# Optimum fluorine density for the gain of an ArF discharge

## Result

Let $x$ be the number density of F₂ in an excimer gain medium. Suppose that the excimer formation rate is proportional to $x/(x+a)$ and the excimer lifetime to $b/(x+b)$, where the positive densities $a$ and $b$ do not depend on $x$. If the small-signal gain is proportional to the excimer density, its steady-state value is

$$g(x)=g_*\,f(x),\qquad f(x)=\frac{x}{x+a}\,\frac{b}{x+b}. \tag{1}$$

Here $g_*$ is the gain that would result if both factors were equal to one. The gain has a single maximum, at the geometric mean of the two density scales:

$$x_0=\sqrt{ab},\qquad f(x_0)=\frac{b}{\left(\sqrt a+\sqrt b\right)^2}. \tag{2}$$

The problem below derives both equations from rate equations and evaluates them for a model lithography source.

## Problem

An ArF discharge contains argon, fluorine and a neon buffer at a total pressure of 3 bar, that is $p$ = 300 kPa. The fill is an ideal gas at $T$ = 300 K with an argon mole fraction of 3 %. Fluorine is added in place of neon, so that the total density $n$ and the argon density $n_\mathrm{Ar}$ are the same for every fill. The model rests on five premises.

1. From $t=0$ onward the discharge produces excited argon atoms Ar\*, the precursors of the excimer, at a constant and uniform rate $S$ per volume. This rate does not depend on $x$.
2. A precursor either reacts by $\mathrm{Ar^*+F_2\to ArF^*+F}$, with rate coefficient $k_f$, or is lost through competing channels at a rate $\nu$ that does not depend on $x$.
3. The excimer ArF\* radiates with lifetime $\tau_r$. It is quenched in two-body collisions with Ne, Ar and F₂, with rate coefficients $k_\mathrm{Ne}$, $k_\mathrm{Ar}$ and $k_q$.
4. The densities of Ne, Ar and F₂ are held constant during pumping.
5. The lower laser level is empty, the gas does not absorb, and stimulated emission is left out of the population balance. The intensity gain per length is $g=\sigma N$, where $N$ is the excimer density and $\sigma$ the stimulated-emission cross section.

All values in the table are assumed parameters, and the numerical results are those of this model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Precursor production rate | $S$ | 1.0 × 10²³ cm$^{-3}$ s$^{-1}$ |
| Competing precursor loss rate | $\nu$ | 2.0 × 10⁷ s$^{-1}$ |
| Formation coefficient | $k_f$ | 8.0 × 10⁻¹⁰ cm$^3$ s$^{-1}$ |
| Radiative lifetime | $\tau_r$ | 4 ns |
| Quenching by Ne | $k_\mathrm{Ne}$ | 1.0 × 10⁻¹² cm$^3$ s$^{-1}$ |
| Quenching by Ar | $k_\mathrm{Ar}$ | 1.0 × 10⁻¹¹ cm$^3$ s$^{-1}$ |
| Quenching by F₂ | $k_q$ | 2.0 × 10⁻⁹ cm$^3$ s$^{-1}$ |
| Stimulated-emission cross section | $\sigma$ | 3.0 × 10⁻¹⁶ cm$^2$ |

**(a)** Derive Eq. (1) and find $a$, $b$ and $g_*$.

**(b)** Find the optimum fluorine density, its mole fraction and partial pressure, and the peak gain.

**(c)** Find the range of fluorine content over which the steady gain is at least a fraction $\theta$ = 0.95 of its peak.

**(d)** For the optimum fill, find the time at which the gain reaches the same fraction $\theta$ of its steady value.

## Solution

### (a) Steady-state gain

The total density is

$n=p/(k_BT)$ = (300 kPa)/(1.381 × 10⁻²³ J K$^{-1}$ × 300 K) = 7.24 × 10¹⁹ cm$^{-3}$.

Of this, argon makes up $n_\mathrm{Ar}$ = 2.17 × 10¹⁸ cm$^{-3}$, and the neon density is $n-n_\mathrm{Ar}-x$.

Let $P$ be the precursor density. Premises 1 to 4 give the linear equations

$$\frac{dP}{dt}=S-\Gamma_1P,\qquad \frac{dN}{dt}=k_f\,x\,P-\Gamma_2N, \tag{3}$$

with the total loss rates

$$\Gamma_1=\nu+k_fx,\qquad \Gamma_2=\frac1{\tau_r}+k_\mathrm{Ne}(n-n_\mathrm{Ar}-x)+k_\mathrm{Ar}n_\mathrm{Ar}+k_qx .$$

Collect the terms of $\Gamma_2$ that do not contain $x$ into

$$\Gamma_0=\frac1{\tau_r}+k_\mathrm{Ne}(n-n_\mathrm{Ar})+k_\mathrm{Ar}n_\mathrm{Ar},$$

and define

$$a=\frac{\nu}{k_f},\qquad b=\frac{\Gamma_0}{k_q-k_\mathrm{Ne}}. \tag{4}$$

The difference $k_q-k_\mathrm{Ne}$ appears because each added F₂ molecule replaces one neon atom. It is positive for the given data, so $b>0$. The loss rates become

$$\Gamma_1=k_f(x+a),\qquad \Gamma_2=\Gamma_0\,\frac{x+b}{b}.$$

Setting both time derivatives in Eq. (3) to zero gives $P_s=S/\Gamma_1$ and

$$N_s=\frac{k_fxS}{\Gamma_1\Gamma_2}=\frac{S}{\Gamma_0}\,\frac{x}{x+a}\,\frac{b}{x+b}.$$

Multiplication by $\sigma$ yields Eq. (1) with $g_*=\sigma S/\Gamma_0$.

The factor $\Phi=x/(x+a)$ is the fraction of precursors that form an excimer, and it equals one half at $x=a$. The factor $\Lambda=b/(x+b)$ is the excimer lifetime $1/\Gamma_2$ divided by its fluorine-free limit $1/\Gamma_0$, and it equals one half at $x=b$.

Radiation, neon and argon contribute to $\Gamma_0$ in that order:

$\Gamma_0$ = (2.50 × 10⁸ + 7.03 × 10⁷ + 2.17 × 10⁷) s$^{-1}$ = 3.42 × 10⁸ s$^{-1}$.

It follows that

- $a$ = (2.0 × 10⁷ s$^{-1}$)/(8.0 × 10⁻¹⁰ cm$^3$ s$^{-1}$) = 2.50 × 10¹⁶ cm$^{-3}$,
- $b$ = (3.42 × 10⁸ s$^{-1}$)/(1.999 × 10⁻⁹ cm$^3$ s$^{-1}$) = 1.71 × 10¹⁷ cm$^{-3}$,
- $g_*$ = (3.0 × 10⁻¹⁶ cm$^2$)(1.0 × 10²³ cm$^{-3}$ s$^{-1}$)/(3.42 × 10⁸ s$^{-1}$) = 0.0877 cm$^{-1}$.

### (b) The optimum

Differentiating Eq. (1) gives

$$\frac{df}{dx}=\frac{b\,(ab-x^2)}{(x+a)^2(x+b)^2}.$$

The derivative is positive for $0<x<\sqrt{ab}$ and negative for $x>\sqrt{ab}$, so $x_0=\sqrt{ab}$ is the single maximum. At this density

$$x_0+a=\sqrt a\left(\sqrt a+\sqrt b\right),\qquad x_0+b=\sqrt b\left(\sqrt a+\sqrt b\right),$$

and the two factors are equal:

$$\Phi(x_0)=\Lambda(x_0)=\frac{\sqrt b}{\sqrt a+\sqrt b}.$$

Their product is the peak value in Eq. (2), which completes the proof. Neither $S$ nor $\sigma$ occurs in Eq. (4), so they set the height of the maximum without moving it.

With the values from part (a),

$x_0$ = [(2.50 × 10¹⁶ cm$^{-3}$)(1.71 × 10¹⁷ cm$^{-3}$)]$^{1/2}$ = **6.54 × 10¹⁶ cm$^{-3}$**.

The mole fraction is $x_0/n$ = **0.0903 %**, and the partial pressure is $x_0k_BT$ = **271 Pa**. Each factor equals 0.723, so $f(x_0)$ = 0.523 and the peak gain is

$g(x_0)$ = 0.523 × 0.0877 cm$^{-1}$ = **0.0459 cm$^{-1}$**.

### (c) The tolerance range

Divide the numerator and denominator of $f$ by $x$ and put $x=x_0e^u$. Since $x+ab/x=2\sqrt{ab}\,\cosh u$,

$$f=\frac{b}{a+b+x+ab/x}=\frac{b}{\left(\sqrt a+\sqrt b\right)^2+2\sqrt{ab}\,(\cosh u-1)}.$$

The gain is thus an even function of $u=\ln(x/x_0)$. The condition $f\ge\theta f(x_0)$ becomes

$$\cosh u\le C,\qquad C=1+\frac{1-\theta}{\theta}\,\frac{\left(\sqrt a+\sqrt b\right)^2}{2\sqrt{ab}}.$$

Solving $\cosh u=C$ for $e^u$ gives the limits

$$x_-=\frac{x_0}{w},\qquad x_+=w\,x_0,\qquad w=C+\sqrt{C^2-1}. \tag{5}$$

For the given data $C$ = 1.132 and $w$ = 1.66.

| Fill | $x$ (cm$^{-3}$) | Mole fraction (%) | $\Phi$ | $\Lambda$ | $g$ (cm$^{-1}$) |
|---|---|---|---|---|---|
| $x_-$ | 3.94 × 10¹⁶ | 0.0544 | 0.612 | 0.813 | 0.0436 |
| $x_0$ | 6.54 × 10¹⁶ | 0.0903 | 0.723 | 0.723 | 0.0459 |
| $x_+$ | 1.09 × 10¹⁷ | 0.150 | 0.813 | 0.612 | 0.0436 |

The required range is **0.0544 % to 0.150 % F₂**. The two factors exchange their values between the limits, because $x_-x_+=ab$ and $\Phi(ab/x)=\Lambda(x)$.

Relative to $x_0$, the permitted deficit is 39.8 % and the permitted excess is 66.1 %. The excess is the larger of the two, since Eq. (5) gives $x_+-x_0=w\,(x_0-x_-)$ with $w>1$.

The plot below shows $f=g/g_*$ and its factors $\Phi$ and $\Lambda$ against the fluorine density, for $a$ = 2.50 × 10¹⁶ cm$^{-3}$ and $b$ = 1.71 × 10¹⁷ cm$^{-3}$. The gain is limited by excimer formation at low density and by fluorine quenching at high density, and it peaks at $x_0$, where the two factors cross. On the logarithmic axis the gain curve is symmetric about $x_0$, so the limits $x_-$ and $x_+$, at which it has fallen to $\theta$ = 0.95 of its peak, lie at equal distances on either side.

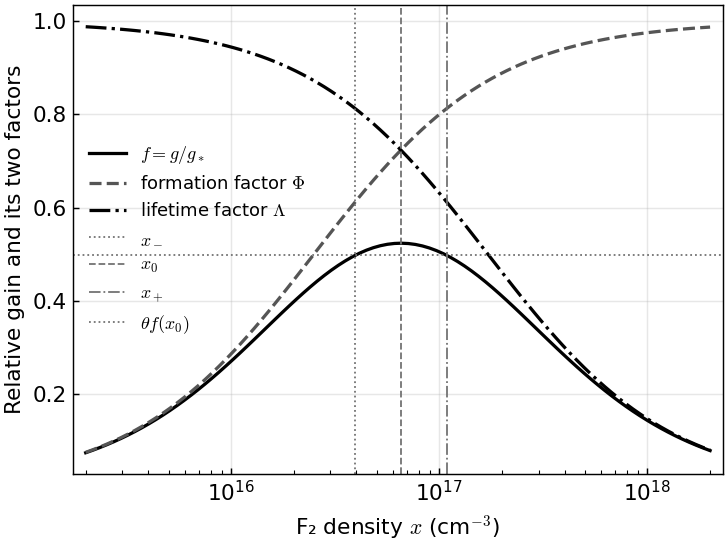

### (d) Approach to the steady state

With $P(0)=N(0)=0$, the first of Eqs. (3) gives $P=P_s\left(1-e^{-\Gamma_1t}\right)$. The second has the solution

$$N(t)=k_fx\int_0^tP(t')\,e^{-\Gamma_2(t-t')}\,dt'.$$

For $\Gamma_1\ne\Gamma_2$ the integral yields

$$\frac{N(t)}{N_s}=1-\frac{\Gamma_2e^{-\Gamma_1t}-\Gamma_1e^{-\Gamma_2t}}{\Gamma_2-\Gamma_1}. \tag{6}$$

The time derivative of this ratio is $\Gamma_1\Gamma_2\left(e^{-\Gamma_1t}-e^{-\Gamma_2t}\right)/(\Gamma_2-\Gamma_1)$, which is positive for $t>0$. The gain therefore rises monotonically and passes each fraction of its steady value once.

At $x=x_0$ the rates are $\Gamma_1$ = 7.23 × 10⁷ s$^{-1}$ and $\Gamma_2$ = 4.73 × 10⁸ s$^{-1}$. Setting Eq. (6) equal to $\theta$ and solving numerically gives

$t_\theta$ = 3.16/$\Gamma_1$ = **43.7 ns**.

For $t\to0$, the leading term of Eq. (6) is $N=\tfrac12k_fxSt^2$. This is proportional to $x$, so at the onset of pumping the richer of two fills has the higher gain. The optimum $x_0=\sqrt{ab}$ is that of the steady state under premises 1 to 5, and the optimum fill delivers at least the fraction $\theta$ of the peak gain found in part (b) once the pump has acted for 43.7 ns.